\section*{The quantum bound on near-field radiative conductance}

Two bodies fill the half-spaces $z<0$ and $z>d$, with vacuum between them. Each is in thermal equilibrium at its own temperature, $T_1$ or $T_2$. Each is passive, reciprocal, uniform and isotropic in the plane of its surface, and reflects the polarisations $s$ (electric field parallel to the surface) and $p$ (magnetic field parallel to the surface) without mixing them. With $\Phi$ the net radiative heat flux from body 1 to body 2, the heat transfer coefficient at temperature $T$ is
\begin{equation}
h=\lim_{T_1,T_2\to T}\frac{\Phi}{T_1-T_2}.
\label{eq:hdef}
\end{equation}
We use SI units, and Planck's constant appears as $\hbar$. Fields vary in time as $e^{-i\omega t}$ with $\omega>0$. The lateral wavevector $\mathbf{k}$ is the part of the wavevector parallel to the surfaces, and $k=|\mathbf{k}|$. The cutoff premise is that waves with $k>k_c$ carry no heat, where $k_c$ is independent of frequency and temperature.

\subsection*{Problem 1. The conductance of one channel}

A channel is a single wave mode that carries energy along one direction between two reservoirs. At frequency $\omega$ it transmits a fraction $\tau(\omega)$ of the incident energy, the same in both directions, with $0\le\tau\le1$. Find the largest thermal conductance of such a channel.

\paragraph{Solution.}
By the Bose--Einstein law a state of frequency $\omega$ holds the mean thermal energy
\begin{equation}
\Theta(\omega,T)=\frac{\hbar\omega}{e^{x}-1},\qquad x=\frac{\hbar\omega}{k_BT}.
\end{equation}
The zero-point energy is independent of temperature and cancels from the net flow. In a channel of length $\ell$ with periodic boundary conditions, the allowed wavenumbers $q$ are spaced by $2\pi/\ell$. A state with group velocity $v=d\omega/dq>0$ carries the power $\Theta v/\ell$.

\medskip\noindent\textit{Pause and predict: does a faster wave carry more power in a given frequency interval?}\medskip

It does not. The interval $d\omega$ contains $\ell\,d\omega/(2\pi v)$ forward-moving states, so both $v$ and $\ell$ cancel. Subtracting the backward flow from the forward flow gives the net power
\begin{equation}
P=\int_0^\infty\frac{d\omega}{2\pi}\,\bigl[\Theta(\omega,T_1)-\Theta(\omega,T_2)\bigr]\,\tau(\omega).
\label{eq:power}
\end{equation}
As the two temperatures approach $T$, the bracket divided by $T_1-T_2$ tends to
\begin{equation}
\frac{\partial\Theta}{\partial T}=k_Bf(x),\qquad f(x)=\frac{x^2e^x}{(e^x-1)^2}>0.
\end{equation}
With $d\omega=(k_BT/\hbar)\,dx$, the conductance is
\begin{equation}
g=\frac{k_B^2T}{2\pi\hbar}\int_0^\infty f(x)\,\tau\,dx.
\label{eq:g}
\end{equation}
Since $f$ is positive, $g$ is largest when $\tau=1$ at all frequencies. To do the integral, expand $e^x/(e^x-1)^2=\sum_{m\ge1}m\,e^{-mx}$ and integrate the positive terms one by one:
\begin{equation}
\int_0^\infty f\,dx=\sum_{m=1}^\infty\frac{2}{m^2}=\frac{\pi^2}{3},\qquad
\int_0^\infty x^2f\,dx=\sum_{m=1}^\infty\frac{24}{m^4}=\frac{4\pi^4}{15}.
\label{eq:moments}
\end{equation}
The first of these integrals gives
\begin{equation}
g\le g_0=\frac{\pi k_B^2T}{6\hbar}.
\label{eq:g0}
\end{equation}
The quantity $g_0$ is the quantum of thermal conductance.

\subsection*{Problem 2. Counting the channels}

Find the number $N$ of channels per unit area and per polarisation that the cutoff admits.

\paragraph{Solution.}
The bodies are uniform along their surfaces, so reflection conserves $\mathbf{k}$. By premise it also conserves the polarisation $j=s,p$. Each pair $(\mathbf{k},j)$ is therefore a separate channel along $z$. On a square of side $\ell$ with periodic boundary conditions, the allowed $\mathbf{k}$ form a square lattice of spacing $2\pi/\ell$, and each takes up the area $(2\pi/\ell)^2$ of the wavevector plane.

\medskip\noindent\textit{Pause and predict: by what factor does the number of channels grow if $k_c$ is doubled?}\medskip

The admitted wavevectors fill a disc of area $\pi k_c^2$, so the factor is 4. Dividing the area of the disc by $(2\pi/\ell)^2$ and by the surface area $\ell^2$ gives, for $\ell\to\infty$,
\begin{equation}
N=\int_{k\le k_c}\frac{d^2k}{(2\pi)^2}=\int_0^{k_c}\frac{k\,dk}{2\pi}=\frac{k_c^2}{4\pi}.
\label{eq:N}
\end{equation}

\subsection*{Problem 3. The transmission across the gap}

In the gap the normal wavenumber is $k_z=\sqrt{\omega^2/c^2-k^2}$, where $c$ is the speed of light. It is real for propagating waves, $k<\omega/c$. For evanescent waves, $k>\omega/c$, we write $k_z=i\kappa$ with $\kappa>0$. Let $r_1$ and $r_2$ be the reflection coefficients at the two surfaces, seen from the vacuum, taken as ratios of electric amplitudes for $s$ and of magnetic amplitudes for $p$. Passivity then means $|r_{1,2}|\le1$ for propagating waves and $\operatorname{Im}r_{1,2}\ge0$ for evanescent waves.

For the bodies defined at the outset, the Polder--Van Hove formula of fluctuational electrodynamics gives each channel, propagating or evanescent, a power of the form (\ref{eq:power}). With $a=r_1e^{ik_zd}$, $b=r_2e^{ik_zd}$ and $ab\ne1$, the transmission is
\begin{equation}
\tau=\frac{(1-|a|^2)(1-|b|^2)}{|1-ab|^2}\qquad(k<\omega/c),
\label{eq:tprop}
\end{equation}
\begin{equation}
\tau=\frac{4\operatorname{Im}a\,\operatorname{Im}b}{|1-ab|^2}\qquad(k>\omega/c).
\label{eq:tevan}
\end{equation}
Prove that $0\le\tau\le1$ in both cases, and find when an evanescent channel reaches $\tau=1$.

\paragraph{Solution.}
For propagating waves $|a|=|r_1|$ and $|b|=|r_2|$. For evanescent waves $a$ and $b$ are $r_1$ and $r_2$ multiplied by the positive number $e^{-\kappa d}$. Passivity thus makes both numerators non-negative, and $\tau\ge0$.

The common denominator is $1-2\operatorname{Re}(ab)+|a|^2|b|^2$. Subtracting the numerator of (\ref{eq:tprop}) leaves $|a|^2+|b|^2-2\operatorname{Re}(ab)$, which is a squared modulus. With a star for the complex conjugate,
\begin{equation}
1-\tau=\frac{|a-b^*|^2}{|1-ab|^2}\ge0\qquad(k<\omega/c).
\end{equation}

\medskip\noindent\textit{Pause and predict: the passivity condition for evanescent waves allows $|r|>1$. Can a large reflection coefficient push $\tau$ above 1?}\medskip

It cannot, because the difference is again a squared modulus. Since $\operatorname{Re}(ab)+2\operatorname{Im}a\,\operatorname{Im}b=\operatorname{Re}(ab^*)$, subtracting the numerator of (\ref{eq:tevan}) from the denominator gives
\begin{equation}
1-\tau=\frac{|1-ab^*|^2}{|1-ab|^2}\ge0\qquad(k>\omega/c).
\end{equation}
An evanescent channel has $\tau=1$ when $ab^*=1$. For identical bodies with reflection coefficient $r$ this condition reads
\begin{equation}
|r|=e^{\kappa d}.
\label{eq:match}
\end{equation}
Full transmission thus requires the gain in amplitude on reflection to make up for the decay across the gap.

\subsection*{Problem 4. Assembling the bound}

Find an upper bound on the contribution $h_j$ of one polarisation to the heat transfer coefficient. Then extend it to a finite temperature difference.

\paragraph{Solution.}
Sum the conductance (\ref{eq:g}) over the channels in a unit area. By the definition (\ref{eq:hdef}),
\begin{equation}
h_j=\frac{k_B^2T}{2\pi\hbar}\int_0^\infty dx\,f(x)\int_0^{k_c}\frac{k\,dk}{2\pi}\,\tau_j(\omega,k).
\label{eq:hj}
\end{equation}
The weight $f(x)\,k$ is non-negative, and Problem 3 gives $\tau_j\le1$.

\medskip\noindent\textit{Pause and predict: will the resulting bound contain the gap width or the reflection coefficients?}\medskip

It will contain neither, since both enter (\ref{eq:hj}) through $\tau_j$, which we now replace by 1. The two integrals separate, and their product is $g_0N$ from (\ref{eq:g0}) and (\ref{eq:N}):
\begin{equation}
h_j\le h_{\max}=\frac{\pi k_B^2T}{6\hbar}\,\frac{k_c^2}{4\pi}=\frac{k_B^2Tk_c^2}{24\hbar}.
\label{eq:bound}
\end{equation}
This is the quantum bound per polarisation: each channel carries at most one quantum of thermal conductance. Equality requires $\tau_j=1$ for almost all frequencies and all admitted wavevectors. Adding the two polarisations gives
\begin{equation}
h=h_s+h_p\le2h_{\max}=\frac{k_B^2Tk_c^2}{12\hbar}.
\label{eq:total}
\end{equation}

For $T_1>T_2$ the bracket in (\ref{eq:power}) is the integral of $\partial\Theta/\partial T$ from $T_2$ to $T_1$, and is positive. Replacing $\tau_j$ by 1 therefore bounds the flux $\Phi_j$ of one polarisation as well:
\begin{equation}
\Phi_j\le N\int_{T_2}^{T_1}g_0(T)\,dT=\frac{k_B^2k_c^2}{48\hbar}\,\bigl(T_1^2-T_2^2\bigr).
\end{equation}
These bounds hold at any gap width for bodies that meet the opening premises, the cutoff included.

\subsection*{Problem 5. Comparison with black bodies}

Lift the fixed cutoff, and let both bodies be black, with $r_1=r_2=0$. Find $h_j$ and compare it with $h_{\max}$.

\paragraph{Solution.}
Equations (\ref{eq:tprop}) and (\ref{eq:tevan}) give $\tau=1$ for propagating waves and $\tau=0$ for evanescent waves. The open channels fill a disc of radius $\omega/c=xk_T$, where the thermal wavenumber is
\begin{equation}
k_T=\frac{k_BT}{\hbar c}.
\end{equation}

\medskip\noindent\textit{Pause and predict: $h_{\max}$ is proportional to $T$. Which power of $T$ appears for black bodies?}\medskip

The third power appears, because the number of open channels at fixed $x$ now grows as $T^2$. The wavevector integral in (\ref{eq:hj}) becomes $x^2k_T^2/(4\pi)$, and the second integral in (\ref{eq:moments}) gives
\begin{equation}
h_j^{\mathrm{bb}}=\frac{k_B^2T}{2\pi\hbar}\,\frac{k_T^2}{4\pi}\,\frac{4\pi^4}{15}=2\sigma T^3,\qquad
\sigma=\frac{\pi^2k_B^4}{60\hbar^3c^2}.
\label{eq:bb}
\end{equation}
The two polarisations together give $4\sigma T^3$, the temperature derivative of the Stefan--Boltzmann flux $\sigma T^4$. Since $\tau\le1$, the value $2\sigma T^3$ also bounds the propagating part of $h_j$ for bodies that are not black. Any excess over it is carried by evanescent waves. The ratio of the quantum bound to the black-body value is
\begin{equation}
\frac{h_{\max}}{2\sigma T^3}=\frac{5}{4\pi^2}\left(\frac{k_c}{k_T}\right)^2,
\label{eq:ratio}
\end{equation}
which exceeds 1 when $k_c>2\pi k_T/\sqrt5$.

\subsection*{Problem 6. The effect of a finite gap}

By (\ref{eq:match}), full transmission at large $\kappa d$ needs an exponentially large reflection coefficient. Add the premise that $|r_{1,2}|\le R$ in all evanescent channels, with a constant $R\ge1$. Find a bound on $h_j$ that depends on $d$.

\paragraph{Solution.}
Put $L=\ln R$ and $u=\kappa d-L$, so that $|a|$ and $|b|$ are at most $e^{-u}$. For $u>0$ the numerator of (\ref{eq:tevan}) is at most $4e^{-2u}$, and $|1-ab|\ge1-e^{-2u}$. Hence
\begin{equation}
\tau\le\frac{4e^{-2u}}{(1-e^{-2u})^2}=\frac{1}{\sinh^2u}.
\end{equation}
This is tighter than $\tau\le1$ beyond $u_0=\ln(1+\sqrt2)$, where $\sinh u_0=1$ and $\coth u_0=\sqrt2$.

\medskip\noindent\textit{Pause and predict: how does the transmission-weighted number of evanescent channels scale with $d$ in this bound?}\medskip

It scales as $1/d^2$. At fixed frequency $k\,dk=\kappa\,d\kappa=(u+L)\,du/d^2$, and extending the integral past the cutoff cannot lower it. Using the smaller of the two limits on $\tau$ in each range,
\begin{equation}
\int_{\mathrm{evan}}\frac{k\,dk}{2\pi}\,\tau\le\frac{1}{2\pi d^2}\left[\int_{-L}^{u_0}(u+L)\,du+\int_{u_0}^\infty\frac{u+L}{\sinh^2u}\,du\right]=\frac{Q^2}{4\pi d^2},
\end{equation}
which defines $Q>0$. The second integrand has the antiderivative $-(u+L)\coth u+\ln\sinh u$, which tends to $-L-\ln2$ at infinity. Therefore
\begin{equation}
Q^2=(L+u_0)^2+2\left[(\sqrt2-1)L+\sqrt2\,u_0-\ln2\right].
\label{eq:Q}
\end{equation}
This limit on the channel number is independent of frequency, so the frequency integral multiplies it by $g_0$. Adding the propagating part from Problem 5 gives
\begin{equation}
h_j\le2\sigma T^3+\frac{k_B^2T}{24\hbar}\left(\frac{Q}{d}\right)^2.
\label{eq:gap}
\end{equation}
The evanescent term has the form of (\ref{eq:bound}) with $k_c$ replaced by $Q/d$. Under the added premise both bounds hold, and the smaller one is the tighter limit.

\subsection*{Problem 7. A cutoff from electron screening}

Take as a model metal a gas of free electrons of density $n$, mass $m_e$ and charge $-e$, in a fixed uniform positive background with the permittivity $\varepsilon_0$ of vacuum. Let the gas be degenerate, with $k_BT$ much smaller than the Fermi energy $E_F$. Find the screening length in the Thomas--Fermi model, and evaluate $h_{\max}$ on the premise that $k_c$ is its inverse.

\paragraph{Solution.}
Filling a sphere in wavevector space with two spin states per wavevector gives
\begin{equation}
k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m_e},
\label{eq:fermi}
\end{equation}
so that $n\propto E_F^{3/2}$. In the Thomas--Fermi model a static potential $\varphi$ shifts the local Fermi energy to $E_F+e\varphi$. To first order in $\varphi$ the density changes by $\delta n=3ne\varphi/(2E_F)$. Poisson's equation, $\nabla^2\varphi=e\,\delta n/\varepsilon_0$, then becomes $\nabla^2\varphi=k_{\mathrm{TF}}^2\varphi$, with
\begin{equation}
k_{\mathrm{TF}}^2=\frac{3ne^2}{2\varepsilon_0E_F}=\frac{4k_F}{\pi a_0},\qquad a_0=\frac{4\pi\varepsilon_0\hbar^2}{m_ee^2}.
\label{eq:tf}
\end{equation}
Here $a_0$ is the Bohr radius. A potential that varies with depth alone decays exponentially into the metal over the screening length $1/k_{\mathrm{TF}}$.

\medskip\noindent\textit{Pause and predict: does doubling the electron density double the bound?}\medskip

It multiplies the bound by $2^{1/3}$, since $k_{\mathrm{TF}}^2$ is proportional to $k_F$ and hence to $n^{1/3}$. Setting $k_c=k_{\mathrm{TF}}$ in (\ref{eq:bound}) gives
\begin{equation}
h_{\max}=\frac{k_B^2T\,k_F}{6\pi\hbar a_0}.
\label{eq:metal}
\end{equation}

\subsection*{Problem 8. Two gold surfaces}

Two gold surfaces face each other across vacuum at $T=300\,\mathrm{K}$. Represent each by the model metal of Problem 7, with an assumed electron density $n=6 \times 10^{28}\,\mathrm{m^{-3}}$ and with $k_c=k_{\mathrm{TF}}$. The results rest on these assumptions and belong to the model, not to gold itself.

(a) Find the cutoff and the number of channels per unit area. (b) Find the quantum bound and compare it with the black-body value. (c) Find the bound at a gap of $d=10\,\mathrm{nm}$, with an assumed limit $R=10$ on the evanescent reflection coefficients.

\paragraph{Solution.}
(a) Equation (\ref{eq:fermi}) gives $k_F=12.1\,\mathrm{nm^{-1}}$ and $E_F=5.59\,\mathrm{eV}$. The ratio $k_BT/E_F=0.0046$ meets the premise of degeneracy. From (\ref{eq:tf}) the screening length is $0.0586\,\mathrm{nm}$, so that
\begin{equation}
k_c=17.1\,\mathrm{nm^{-1}},\qquad N=\frac{k_c^2}{4\pi}=23.2\,\mathrm{nm^{-2}}.
\end{equation}

(b) Each channel conducts at most $g_0=2.84 \times 10^{-10}\,\mathrm{W/K}$. The product $g_0N$, which equals (\ref{eq:metal}), is
\begin{equation}
h_{\max}=6.58 \times 10^{9}\,\mathrm{W\,m^{-2}\,K^{-1}}
\end{equation}
per polarisation. The two polarisations together obey $h\le1.32 \times 10^{10}\,\mathrm{W\,m^{-2}\,K^{-1}}$, so the radiative resistance of unit area, $1/h$, is at least $7.59 \times 10^{-11}\,\mathrm{m^2\,K/W}$.

\medskip\noindent\textit{Pause and predict: the thermal wavenumber is $k_T=1.31 \times 10^{-4}\,\mathrm{nm^{-1}}$. By how many powers of ten does the bound exceed the black-body value?}\medskip

The ratio of wavenumbers is $k_c/k_T=1.30 \times 10^{5}$, and it enters (\ref{eq:ratio}) squared. The bound is thus $2.15 \times 10^{9}$ times the black-body value $4\sigma T^3=6.12\,\mathrm{W\,m^{-2}\,K^{-1}}$.

(c) Equation (\ref{eq:Q}) gives $Q=3.63$. The wavenumber $Q/d$ lies below $k_c$ for gaps wider than $Q/k_c=0.212\,\mathrm{nm}$, and at the given gap it is $0.363\,\mathrm{nm^{-1}}$. Summing (\ref{eq:gap}) over the two polarisations gives
\begin{equation}
h\le5.94 \times 10^{6}\,\mathrm{W\,m^{-2}\,K^{-1}},
\end{equation}
which is a fraction $4.5 \times 10^{-4}$ of the bound (\ref{eq:total}). At this gap the assumed limit on reflection therefore sets the tighter bound. Without that limit, and at any gap, the screening cutoff restricts the model surfaces at $300\,\mathrm{K}$ to at most $6.58 \times 10^{9}\,\mathrm{W\,m^{-2}\,K^{-1}}$ per polarisation.

A fall as $1/d^2$ takes the gap bound from the quantum bound $2h_{\max}$, which it crosses near $d=0.212\,\mathrm{nm}$, down towards the black-body value $4\sigma T^3$. The figure shows all three against the gap width, each summed over both polarisations, with the gap bound taken from (\ref{eq:gap}) and with $T=300\,\mathrm{K}$, $R=10$ and $n=6 \times 10^{28}\,\mathrm{m^{-3}}$ held fixed. The screening cutoff sets the tighter limit only to the left of the crossing, and beyond about $9900\,\mathrm{nm}$ the gap bound levels off because its evanescent term drops below the propagating one.

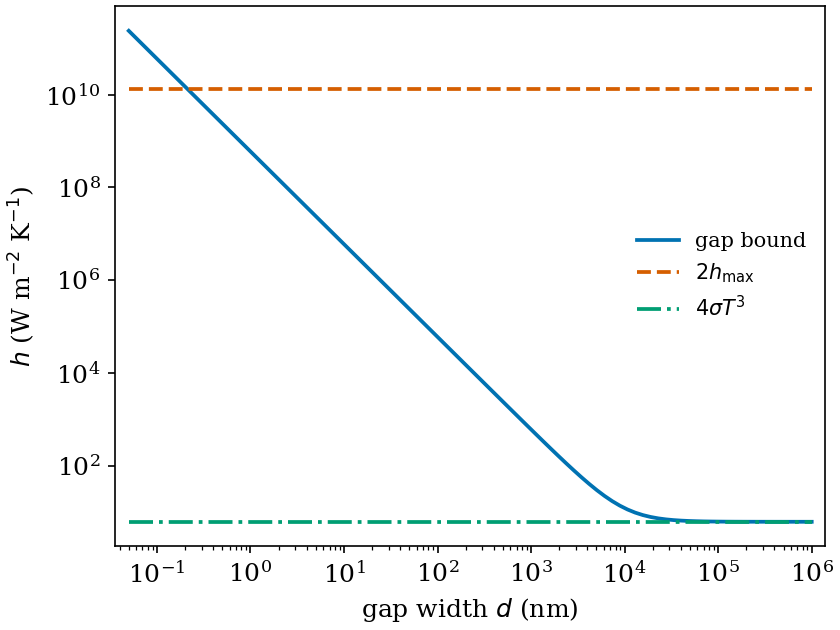

